Heywang barrier and PTCR rise in a (Ba,Sr)TiO₃ ceramic

PROBLEM

An n-type (Ba,Sr)TiO₃ ceramic is modelled as a chain of identical grains, crossed by the current one after another. The grain boundaries are planes normal to the current and carry trapped electrons. All material parameters below are assumed values of this model.

Curie temperature: Tc = 290 K
Curie–Weiss temperature: T0 = 280 K
Curie constant: C = 10⁵ K
Donor density, all donors ionised: Nd = 5 × 10¹⁸ cm⁻³
Trap density of a boundary: Ns = 10¹⁴ cm⁻²
Trap depth below the conduction-band edge at the boundary: Et = 0.9 eV
Effective density of conduction-band states: Nc = 4 × 10²⁰ cm⁻³, the same at both temperatures
Electron mobility: μ = 0.5 cm²/(V s), the same everywhere and at both temperatures
Grain length: L = 5 μm

The two temperatures are T₁ = 300 K and T₂ = 380 K. Find

(a) the barrier φ₀ at zero bias and the exponent eφ₀/kT at both temperatures;
(b) whether the traps stay filled, so that Ns is also the density of trapped electrons;
(c) the resistivity of the ceramic at both temperatures, and its rise compared with that of exp(eφ₀/kT);
(d) the barrier, the resistance and the current density at T₂ when 0.5 V lies across one boundary.

Conventions: e is the positive elementary charge, k the Boltzmann constant, and φ a barrier height in volts, so that eφ is an energy. The permittivity ε = ε₀C/(T − T0) includes ε₀. It is taken as independent of the field, and both temperatures lie above Tc. Mobile charge inside the depletion layers is neglected.

SOLUTION, AS COMMENTS ON THE FORMULAS

Part (a)

[1] On “φ₀ = eNs²/(8εNd)”: where the 8 comes from.

The boundary draws its electrons from both neighbouring grains. Each side is depleted over a width w, and neutrality requires Ns = 2Nd w. Hence

w = Ns/(2Nd) = 100 nm.

One factor 2 has entered here, and it will be squared. At a distance x from the boundary, the donors between x and w set the field:

E(x) = eNd(w − x)/ε.

Its integral from 0 to w is the barrier:

φ₀ = eNd w²/(2ε) = eNs²/(8εNd).

The 8 is thus 2 from the integral times 2² from the two-sided depletion.

[2] On the same formula: what temperature changes.

The width w contains no permittivity, so it stays fixed while the barrier grows. The field at the boundary is Em = eNs/(2ε), and the triangular field profile gives φ₀ = Em w/2. At T₂:

eNs/2 = 0.0801 A s/m²
ε/ε₀ = C/(T₂ − T0) = 1000
Em = 9.05 × 10⁶ V/m
φ₀ = Em w/2 = 0.452 V

At T₁, ε/ε₀ = 5000 and φ₀ = 0.0905 V. The same trapped charge makes a higher barrier at T₂ because the permittivity is lower there.

[3] On “exp[e²Ns²(T − T0)/(8ε₀C Nd kT)]”: the temperature in the denominator.

Write β = eφ₀/kT. Inserting the Curie–Weiss law gives

β = B(1 − T0/T), with B = e²Ns²/(8ε₀C Nd k) = 52.5.

B is a pure number: eNs²/(8ε₀C Nd) has the unit V/K, and e/k has the unit K/V. The two exponents are

β₁ = 3.50 at T₁ and β₂ = 13.8 at T₂.

The barrier is linear in T, but the exponent is linear in 1/T. Its slope is dβ/dT = B T0/T², which falls from 0.163 K⁻¹ at T₁ to 0.102 K⁻¹ at T₂. A plot of β against 1/T is a straight line of slope −B T0. Read as an activation energy, this line would give a negative value, −kB T0, although the barrier is positive at both temperatures.

Part (b)

[4] On “trapped sheet density Ns”: the condition for a fixed charge.

In the grain interior the electron density equals Nd. With Boltzmann statistics, the band edge there lies kT ln(Nc/Nd) above the Fermi level. At the boundary the edge is higher by eφ₀, and the trap lies Et below that edge. The trap is therefore below the Fermi level by

Δ = Et − eφ₀ − kT ln(Nc/Nd).

At T₂ the terms are

Δ = 0.9 eV − 0.452 eV − 0.143 eV = 0.304 eV.

For a trap level with degeneracy factor 1, the empty fraction is f = 1/[1 + exp(Δ/kT)] = 9.3 × 10⁻⁵. This is an upper bound, because it was computed with the barrier of completely filled traps, and any emptying lowers the barrier and pulls the traps down.

Since φ₀ is proportional to the square of the trapped charge, the exponent falls by less than 2fβ₂ = 0.0026. At T₁ the empty fraction is smaller still. Ns may therefore be held fixed in part (c); in part (d) this is assumed under bias as well.

Part (c)

[5] On “R ~ exp(…)”: what the sign ~ leaves out.

Close to equilibrium, each thin slice of the layer is an ohmic resistor with the local electron density n(x) = Nd exp[−eψ(x)/kT]. Here ψ is the local barrier height, ψ = φ₀(1 − |x|/w)². With the interior resistivity

ρ = 1/(eμNd) = 2.50 Ω cm,

the resistance of one boundary times its area is

r₀ = ∫ dx/(eμn) = 2wρ F(β), where F(β) = ∫₀¹ exp(βs²) ds.

The factor 2 counts the two sides, and s = 1 − |x|/w. For large β the integral is governed by the neighbourhood of s = 1. Setting y = 1 − s² gives

F(β) = (e^β/2) ∫₀¹ e^(−βy)/√(1 − y) dy ≈ (e^β/2β)(1 + 1/(2β)).

The exponential thus carries a prefactor 1/(2β). It arises because the layer of high resistance around the summit becomes thinner as the barrier grows. For the given temperatures the integral itself is used:

F(β₁) = 5.83 and F(β₂) = 3.77 × 10⁴.

[6] On “R”: boundary or ceramic?

One grain length contains one boundary with its two depletion layers and an interior of length L − 2w. The two parts are in series, so the resistivity of the ceramic is

ρ_c = [r₀ + ρ(L − 2w)]/L = ρ[1 + (2w/L)(F(β) − 1)].

Here 2w/L = 0.0400. The results are

ρ_c(T₁) = 2.98 Ω cm
ρ_c(T₂) = 3760 Ω cm
ρ_c(T₂)/ρ_c(T₁) = 1260

Three ratios now stand side by side:

exponential alone, exp(β₂ − β₁): 3.02 × 10⁴
one boundary, F(β₂)/F(β₁): 6450
whole ceramic: 1260

The first step down comes from the thinning of the summit region. The second comes from the grain interior, whose constant resistance is added at both temperatures. In this model the exponential alone overstates the rise by a factor of 24.

Temperature T runs from 300 K to 380 K in the plot of these three ratios, each taken relative to its value at T₁, with Ns = 10¹⁴ cm⁻², Nd = 5 × 10¹⁸ cm⁻³ and L = 5 μm held fixed. All three curves start at 1 and rise with T, but they separate: the exponential alone lies highest and the whole ceramic lowest.

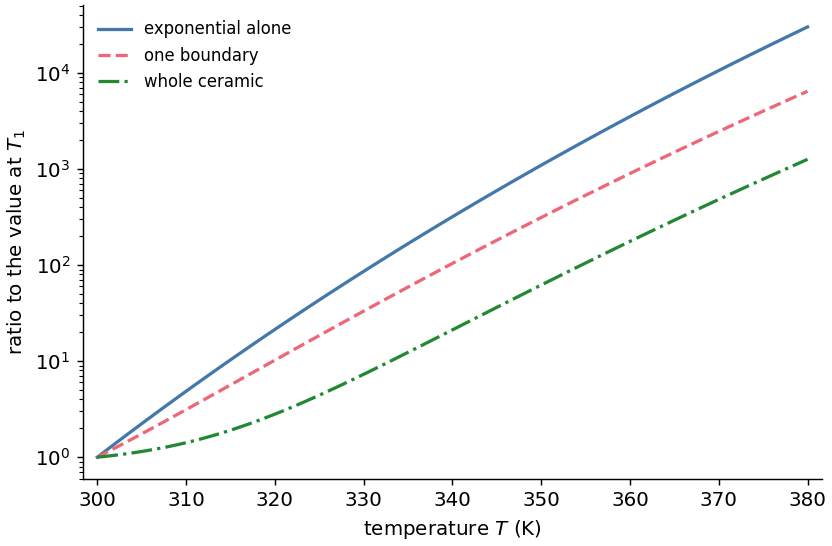

[7] On the rise itself: no maximum from these premises.

F grows with β, since its integrand does, and β grows with T. With Ns, Nd and μ fixed, ρ_c therefore rises throughout the range in which the Curie–Weiss law is assumed. A maximum requires one of these premises to change. The emptying of traps is one such change: by comment [4], Δ shrinks as the barrier grows.

Part (d)

[8] On “φ₀(1 − V/(4φ₀))²”: why a quarter, and which barrier.

Let V be the voltage across the two depletion layers of one boundary, with electrons flowing from left to right. The trapped charge is held at Ns. Neutrality then fixes the sum of the widths, wL + wR = 2w, while the voltage fixes the difference of the two barriers:

φR − φL = eNd(wR² − wL²)/(2ε) = V.

Factorising wR² − wL² = 2w(wR − wL) and using φ₀ = eNd w²/(2ε) gives wR − wL = wV/(2φ₀). Hence

wL = w(1 − V/(4φ₀)), wR = w(1 + V/(4φ₀)).

Each barrier is proportional to the square of its width. The barrier met by electrons coming from the left is

φL = φ₀(1 − V/(4φ₀))² = φ₀ − V/2 + V²/(16φ₀).

To first order, half of the voltage lowers this barrier. The formula requires V < 4φ₀, because wL reaches zero at V = 4φ₀. At T₂ this limit is 1.81 V, and the given bias is allowed. At T₁ the limit is 0.362 V, and the same bias lies outside the formula. At T₂:

wL = 72.4 nm and wR = 128 nm
φL = 0.237 V, lower than φ₀ by 0.215 V

[9] On the current: a lower barrier is not yet a resistance.

Let U(x) be the band-edge energy relative to the left interior, and let η(x) be the quasi-Fermi energy relative to its value there. The electron density is n = Nd exp[(η − U)/kT], and the magnitude of the current density is J = −μn dη/dx. Multiplying by exp(U/kT) gives

J exp(U/kT) = −μNd kT d[exp(η/kT)]/dx.

In steady state J is constant across the layers, with no net current into the traps. Between the two interiors η falls from 0 to −eV. With u = eV/kT, integration gives

J = μNd kT (1 − e^(−u)) / ∫ exp(U/kT) dx.

On the left U = eφL s², and on the right U = −eV + eφR s², with s running from 0 at the layer edge to 1 at the boundary. With βL = eφL/kT and βR = eφR/kT, the resistance V/J times area is

r(V) = ρ [u/(1 − e^(−u))] [wL F(βL) + e^(−u) wR F(βR)].

For V → 0 this returns r₀ = 2wρF(β). Reversing V exchanges left and right and leaves r unchanged. The resistance is therefore even in V and has no linear term, although φL has one.

At T₂, with u = 15.3:

r₀ = 1.88 Ω cm²
r(V) = 0.0443 Ω cm²
J = V/r(V) = 11.3 A/cm²

The resistance falls by a factor of 42.5. The lowering of the barrier alone would suggest exp[e(φ₀ − φL)/kT] = 720. The actual drop is smaller. One reason is the factor u/(1 − e^(−u)), which is larger than 1 for V > 0 and enters because V/J has the voltage in its numerator.

The interior of one grain adds a voltage Jρ(L − 2w) = 0.0135 V. The total per grain is thus 0.514 V, of which the stated 0.5 V lies across the boundary.